DILUTION LAW OF A MOMENTUM-DRIVEN LEAK JET

1. Statement

A gas of density ρ₀ leaves a round port of diameter d with speed u₀ and forms a steady turbulent jet in still air of density ρₐ. The jet is described by top-hat profiles, uniform inside a radius b = βz. Here β is a constant spreading rate and z is the axial distance from the apex of this cone, called the virtual origin. Y denotes the mass fraction and X the mole fraction of the leaked gas in the jet. The following results hold under premises P1 to P5 of Section 2.

Far-field law. With increasing distance Y approaches

Y∞ = d √(ρ₀/ρₐ) / (2βz),   (1)

and, for gas and air at the same temperature, X approaches

X∞ = d √(ρₐ/ρ₀) / (2βz).   (2)

Both fall as 1/z, and neither contains the exit speed.

Law at any distance. Define

s = ρ₀/ρₐ,   z₀ = d/(2β),   z₁ = z₀(s − 1)/(2√s),   κ = z₁/z,   f(κ) = κ + √(1 + κ²).   (3)

The port lies at z = z₀, so the distance from the port is z − z₀. For every z ≥ z₀,

X = X∞ f(κ),   Y = Y∞/f(κ).   (4)

The far field is the region z ≫ |z₁|, in which f is close to 1.

Distance to a threshold. The mole fraction falls to a prescribed value X*, such as an alarm level or a flammability limit, at

z* = z₀ √(1 + (s − 1)X*) / (X* √s).   (5)

Onset of gravity. Let the gas be denser than air (s > 1) and the jet point vertically downward, with gravity included as in premise P6 of Section 7. With g the acceleration of gravity, define

z_g = u₀ √[ s^(3/2) d / (βg(s − 1)) ].   (6)

For z much larger than z₀ and z₁ the mole fraction then approaches

X = X∞ [1 + (3/2)(z/z_g)²]^(−1/3).   (7)

The law (2) therefore describes such a jet where z is large compared with z₀ and z₁ and small compared with z_g. Section 7 gives this range for a prescribed tolerance.

2. Premises

P1. Source. The flow is steady on average. Pure gas leaves the port with uniform speed u₀ and at the pressure of the surrounding air. That air contains none of the leaked gas, and the gas neither reacts nor condenses.

P2. State. The leaked gas, the air and their mixtures are ideal gases at one temperature T and one pressure p. The leaked gas has molecular mass M₀, and air is treated as a single gas of mean molecular mass Mₐ.

P3. Profiles. At each z the axial speed u, the density ρ and the composition are uniform over a disc of radius b. Mass, leaked gas and momentum are carried through the disc by these mean values. Axial transport by diffusion, viscous stress and turbulent fluctuations is omitted.

P4. Spreading. The jet is turbulent from the port onward and takes in air at such a rate that b = βz. The constant β is a parameter of the model, the same for every exit speed and every gas. The condition b = d/2 at the port places the port at z₀ = d/(2β).

P5. Free jet. There is no wall, cross-flow or gravity. The air outside the jet moves toward the axis with no axial velocity, and the pressure is uniform.

The cone in P4 is the shape that dimensional analysis requires of a radius determined by three quantities: the momentum flux of the source, ρₐ and z. Of these, the momentum flux is the one whose dimension contains time, so it cannot enter a length. Of the remaining two, ρₐ is the one whose dimension contains mass, so it cannot enter either. This leaves b proportional to z. P4 extends that form back to the port.

3. Density and composition of the mixture

By P2 the number density of molecules, n = p/(k_B T), with k_B the Boltzmann constant, is the same everywhere. Hence ρ₀ = nM₀ and ρₐ = nMₐ, and the density ratio is the ratio of molecular masses, s = M₀/Mₐ.

A unit volume of mixture holds nX molecules of leaked gas and n(1 − X) molecules of air. Adding their masses gives

ρ = ρ₀X + ρₐ(1 − X) = ρₐ[1 + (s − 1)X].   (8)

The leaked gas contributes ρ₀X to this mass, so its mass fraction is

Y = ρ₀X/ρ = sX/[1 + (s − 1)X].   (9)

In the dilute limit (9) reduces to Y = sX.

4. Conservation laws

By P1 the mass flow and the momentum flux through the port are

ṁ₀ = ρ₀u₀πd²/4,   J₀ = ρ₀u₀²πd²/4.   (10)

By P3 the same quantities in the cross-section at z are

ṁ = ρuπb²,   J = ρu²πb².   (11)

Take as control volume a cylinder coaxial with the jet and wider than it, with one end face in the plane of the port and the other at z.

Leaked gas enters this volume through the port at the rate ṁ₀ and leaves through the far face at the rate Yṁ. The air that crosses the side carries none of it, and none is made or destroyed inside. In a steady state the two rates are equal:

Yṁ = ṁ₀.   (12)

By P5 the air that crosses the side brings no axial momentum, the pressure forces on the two end faces cancel, and no body force acts. The axial momentum flux is therefore conserved:

J = J₀.   (13)

The next steps are written with the ratio j = J/J₀, which equals 1 by (13), so that they can be used again when gravity is added. Eliminating the speed between the two expressions in (11), and likewise in (10), gives

ṁ² = ρπb²J,   ṁ₀² = ρ₀π(d/2)²J₀.

Introduce the ratio of the port radius to the jet radius, ε = d/(2b), which equals z₀/z by P4. Dividing the second relation by the first and using Y = ṁ₀/ṁ from (12) gives

Y² = (ρ₀/ρ) ε²/j.   (14)

By (9), ρ₀/ρ = Y/X. Inserting this and cancelling one factor Y leaves

XY = ε²/j.   (15)

In the free jet, the product of the mole fraction and the mass fraction thus equals the ratio of the port area to the jet area.

5. Proof of the dilution law

Set j = 1 in (15) and insert Y from (9):

sX²/[1 + (s − 1)X] = ε².   (16)

Multiplied out, this is the quadratic equation sX² − ε²(s − 1)X − ε² = 0. In terms of ε the quantities defined by (1), (2) and (3) are

Y∞ = ε√s,   X∞ = ε/√s,   κ = ε(s − 1)/(2√s).

Write X = X∞φ. The first term of the quadratic becomes ε²φ² and the second becomes −2κε²φ. Division by ε² gives

φ² − 2κφ − 1 = 0.

The roots are φ = κ ± √(1 + κ²). Their product is −1, so one is positive and one negative. A mole fraction cannot be negative, which selects φ = f(κ) and proves the first part of (4). Equation (15) then gives Y = ε²/X = ε√s/f(κ), which is the second part.

At the port ε = 1, so κ = (s − 1)/(2√s) and √(1 + κ²) = (s + 1)/(2√s). Their sum is f = √s, and (4) gives X = Y = 1. The solution thus starts from pure gas, as P1 requires.

Since ln f(κ) = arsinh κ, the departure from the far-field law is

ln(X/X∞) = −ln(Y/Y∞) = arsinh(z₁/z).   (17)

The magnitude of arsinh κ does not exceed |κ|. Both ratios therefore lie between exp(−|z₁|/z) and exp(|z₁|/z), and both tend to 1 as z grows. This proves (1) and (2). For a gas denser than air z₁ is positive, and X lies above X∞ while Y lies below Y∞. For a lighter gas the order is reversed.

To obtain (5), note that the derivative of the left side of (16) with respect to X is

sX[2 + (s − 1)X]/[1 + (s − 1)X]².

It is positive for 0 < X ≤ 1, because 1 + (s − 1)X = ρ/ρₐ is positive. X therefore increases with ε and decreases steadily with z, so each threshold between 0 and 1 is crossed once. Putting X = X* and ε = z₀/z* in (16) and solving for z* gives (5). When |s − 1|X* ≪ 1, it reduces to z* = d/(2βX*√s).

6. Consequences

Why the exit speed cancels. In the far field ṁ = ṁ₀/Y∞. With (1) and (10) this becomes

ṁ = (π/2) βz d u₀ √(ρ₀ρₐ) = βz √(πρₐJ₀).   (18)

The flow of leaked gas, ṁ₀, is proportional to u₀, and by (18) so is the total flow in which it is diluted. A faster leak releases more gas and draws in more air in the same proportion. Because J = ṁu and J₀ = ṁ₀u₀, equations (12) and (13) also give u = u₀Y: the speed decays in step with the mass fraction.

Rate of entrainment. Define an inflow speed v at the edge of the jet by dṁ/dz = 2πbρₐv. By (18), dṁ/dz = β√(πρₐJ₀). In the far field J₀ = ρₐu²πb², so √(πρₐJ₀) = πρₐub. It follows that v = βu/2. In the far field, P4 therefore corresponds to air being drawn in at a fixed fraction β/2 of the local jet speed.

Dependence on the gas and the port. At a given z, Y∞ is proportional to d√M₀ and X∞ to d/√M₀. From the same port, a heavier gas gives the higher mass fraction and the lower mole fraction. A threshold stated as a mole fraction is reached in a distance proportional to d, and in the dilute limit this distance is longer for a lighter gas.

Unequal temperatures. Equation (14) was obtained without P2. Let the gas leave at a temperature T₀ into air at Tₐ, both being ideal gases at the pressure p. In place of P2, suppose that the density of the mixture stays above some positive value and tends to ρₐ as Y tends to zero. Then (14) with j = 1 again gives (1) at large z, now with ρ₀/ρₐ = M₀Tₐ/(MₐT₀). The mean molecular mass of a dilute mixture tends to Mₐ, so that X = YMₐ/M₀ and

X∞ = [d/(2βz)] √(MₐTₐ/(M₀T₀)).   (19)

This coincides with (2) when T₀ = Tₐ.

Meaning of the top-hat value. By (12), Y is the flow of leaked gas divided by the total mass flow, which is a mean over the cross-section weighted by the mass flux. To relate it to a value on the axis, replace the uniform profiles of P3 in the far field, where ρ = ρₐ, by Gaussian ones. At a distance r from the axis, let the speed be u_c exp(−r²/w²) and the mass fraction Y_c exp(−r²/(λ²w²)). Here w is the width of the speed profile and λ is a constant ratio of the two widths. Integration over the plane with the area element 2πr dr gives

ṁ = πρₐw²u_c,   J = πρₐw²u_c²/2,   ṁ₀ = πρₐw²u_cY_c λ²/(1 + λ²).

The top-hat jet with the same ṁ and J has, by (11), the radius b = ṁ/√(πρₐJ) = √2 w. If this radius obeys P4, then ṁ₀/ṁ = Y∞ as before. Dividing the third integral by the first gives Y∞ = Y_c λ²/(1 + λ²). With Y = sX for the dilute mixture, the mole fraction on the axis is

X_c = (1 + 1/λ²) X∞.   (20)

The value on the axis exceeds the top-hat value by a constant factor. It has the same 1/z decay and is likewise independent of u₀.

7. Range before gravity dominates

Keep P1 to P4 and modify P5 as follows.

P6. The gas is denser than air and the jet points vertically downward, so that z increases in the direction of gravity. The pressure inside and outside the jet is the hydrostatic pressure of the air at that level. The densities are still those of P2, evaluated at the single pressure p, and β keeps its value.

Consider a slice of the jet of thickness dz. Its weight is ρgπb² dz, and the hydrostatic pressure exerts on it an upward force ρₐgπb² dz. Their difference changes the momentum flux. By (8), ρ − ρₐ = ρₐ(s − 1)X, so (13) is replaced by

dJ/dz = gρₐ(s − 1)Xπb².   (21)

The right side is positive. Since j = 1 at the port, j ≥ 1 everywhere.

Equations (12) and (15) remain valid. The solution of Section 5 therefore holds with ε replaced by ε/√j, which replaces X∞ by X∞/√j and κ by κ/√j:

X = X∞ f(κ/√j)/√j = X∞ [κ + √(j + κ²)]/j.   (22)

Divide (21) by J₀ = sρₐu₀²πd²/4 and use 4b²/d² = 1/ε²:

dj/dz = g(s − 1)X/(s u₀² ε²).

Insert (22) with X∞ = ε/√s, and then 1/ε = 2βz/d:

dj/dz = [2βg(s − 1)/(s^(3/2) u₀² d)] z f(κ/√j)/√j.

By (6) the factor in square brackets is 2/z_g². Multiplying by (3/2)√j gives

d(j^(3/2))/dz = 3z f(κ/√j)/z_g².   (23)

The function f increases with its argument, f(0) = 1, and f(κ) ≤ 1 + 2κ for κ ≥ 0, because √(1 + κ²) ≤ 1 + κ. With j ≥ 1 it follows that

1 ≤ f(κ/√j) ≤ 1 + 2z₁/z.

The right side of (23) thus lies between 3z/z_g² and 3(z + 2z₁)/z_g². Integration from z₀ to z shows that j lies between two bounds j₋ and j₊, given by

j₋^(3/2) = 1 + (3/2)(z² − z₀²)/z_g²,   (24)

j₊^(3/2) = 1 + (3/2)[(z + 2z₁)² − (z₀ + 2z₁)²]/z_g².   (25)

The last form of (22) equals X∞[κ/j + √(1/j + κ²/j²)], in which each term decreases with j. Inserting j₊ in (22) therefore gives a lower bound on X, and inserting j₋ gives an upper bound.

The right sides of (24) and (25) differ by 6z₁(z − z₀)/z_g², which is at most the fraction 4z₁/(z + z₀) of the right side of (24). That in turn differs from 1 + (3/2)(z/z_g)² by at most the fraction (z₀/z)². When z is much larger than z₀ and z₁, both bounds on j^(3/2) therefore approach 1 + (3/2)(z/z_g)², while f(κ/√j) approaches 1. Equation (22) becomes X = X∞/√j, which proves (7).

For z ≫ z_g, equation (7) makes X proportional to z_g^(2/3) z^(−5/3). Since z_g is proportional to u₀, the mole fraction there varies as u₀^(2/3). Independence of the exit speed is thus a property of the momentum-driven part of the jet.

To find the range of (2) for a tolerance δ between 0 and 1, use 1 ≤ j ≤ j₊ and 1 ≤ f(κ/√j) ≤ f(κ) in (22):

1/√j₊ ≤ X/X∞ ≤ f(κ).   (26)

The relation f² − 2κf − 1 = 0 gives κ = (f² − 1)/(2f). The upper bound in (26) is therefore at most 1 + δ when z is at least

z_min = 2z₁(1 + δ)/[δ(2 + δ)].   (27)

The lower bound is at least 1 − δ when j₊^(3/2) ≤ (1 − δ)^(−3). By (25) this holds when z is at most

z_max = √[ (z₀ + 2z₁)² + (2/3)z_g²((1 − δ)^(−3) − 1) ] − 2z₁.   (28)

At every point of the jet with z_min ≤ z ≤ z_max, the mole fraction of the model differs from X∞ by no more than the fraction δ of X∞. The near limit is independent of the exit speed, and the far limit increases with it.

8. Numerical illustration: SF₆ from a purge port

Sulfur hexafluoride leaves a purge port of diameter d = 3 mm, pointing vertically downward, at u₀ = 30 m/s. Gas and air are at T = 295 K and p = 100 kPa, and g = 9.81 m/s². The molecular masses are M₀ = 146.06 amu for SF₆ and Mₐ = 28.96 amu for air. The spreading rate is assumed to be β = 0.16. The concentrations and distances below are those of the model jet with this assumed value.

Source. The ideal-gas densities are ρ₀ = 5.95 kg/m³ and ρₐ = 1.18 kg/m³, and their ratio is s = 5.04. By (10) the port delivers ṁ₀ = 1.26 g/s with a momentum flux J₀ = 0.0379 N.

Lengths. Equations (3) and (6) give z₀ = 9.38 mm, z₁ = 8.44 mm and z_g = 2.20 m. The far-field laws (1) and (2) become

Y∞ = (21.1 mm)/z,   X∞ = (4.17 mm)/z.

For a tolerance δ = 5 %, equations (27) and (28) give z_min = 0.173 m and z_max = 0.715 m.

Profile along the jet. The table lists the far-field value (2), the value (4) without gravity, and the lower and upper bounds with gravity from (22), (24) and (25). All mole fractions are in percent.

z (m) | b (mm) | X∞ | X without gravity | X with gravity
0.05 | 8 | 8.349 | 9.876 | 9.872 to 9.874
0.10 | 16 | 4.175 | 4.542 | 4.535 to 4.537
0.20 | 32 | 2.087 | 2.177 | 2.166 to 2.168
0.40 | 64 | 1.044 | 1.066 | 1.047 to 1.048
0.70 | 112 | 0.5964 | 0.6036 | 0.5742 to 0.5754

In the first row the excess density of the mixture keeps X above X∞. In the last row the momentum added by gravity has brought X below X∞. The last three rows lie between z_min and z_max.

The ratio X/X∞ is plotted against z for this port and gas, without gravity from (4) and with gravity as the lower bound from (22) and (25), at u₀ = 30 m/s and at 60 m/s. Near the port the curves run together above 1, whatever the exit speed; farther out the curve without gravity tends to 1, while gravity bends the other two downward, the slower jet first. Between z_min and z_max, marked for the slower jet, all three stay within the tolerance δ = 5 % of the far-field law (2).

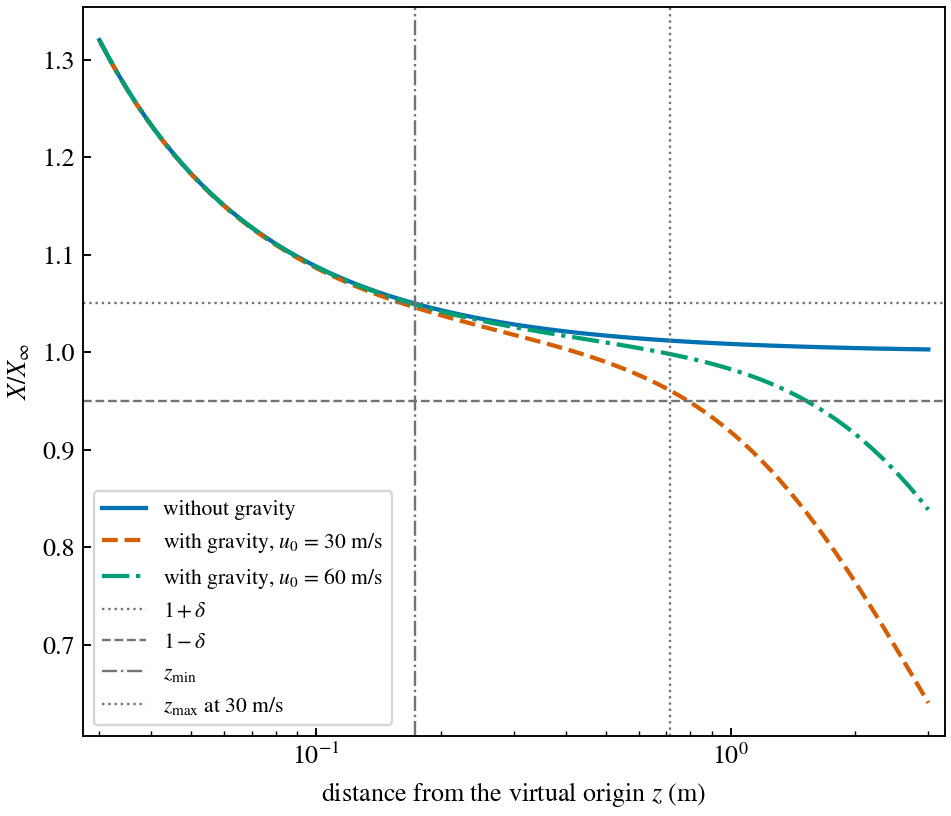

Threshold. Take X* = 1 %. The far-field law (2) reaches this value at z = 0.417 m. Equation (5) gives z* = 0.426 m, which is 0.416 m from the port and lies between z_min and z_max. Without gravity the jet there has a radius of 68.1 mm, an SF₆ mass fraction of 4.85 % and a speed of 1.45 m/s, and it has taken in air at the rate ṁ − ṁ₀ = 24.8 g/s. With gravity, the mole fraction at the same z lies between 0.9801 % and 0.9815 %.

For Gaussian profiles with an assumed width ratio λ = 1.2, equation (20) puts the far-field mole fraction on the axis at 1.69 times X∞. Without gravity, the axis then reaches the threshold at z = 0.707 m.

Exit speed. Raising u₀ to 60 m/s doubles the release rate to 2.53 g/s and doubles z_g to 4.39 m, which moves z_max to 1.45 m. The threshold distance of the momentum-driven jet remains z* = 0.426 m.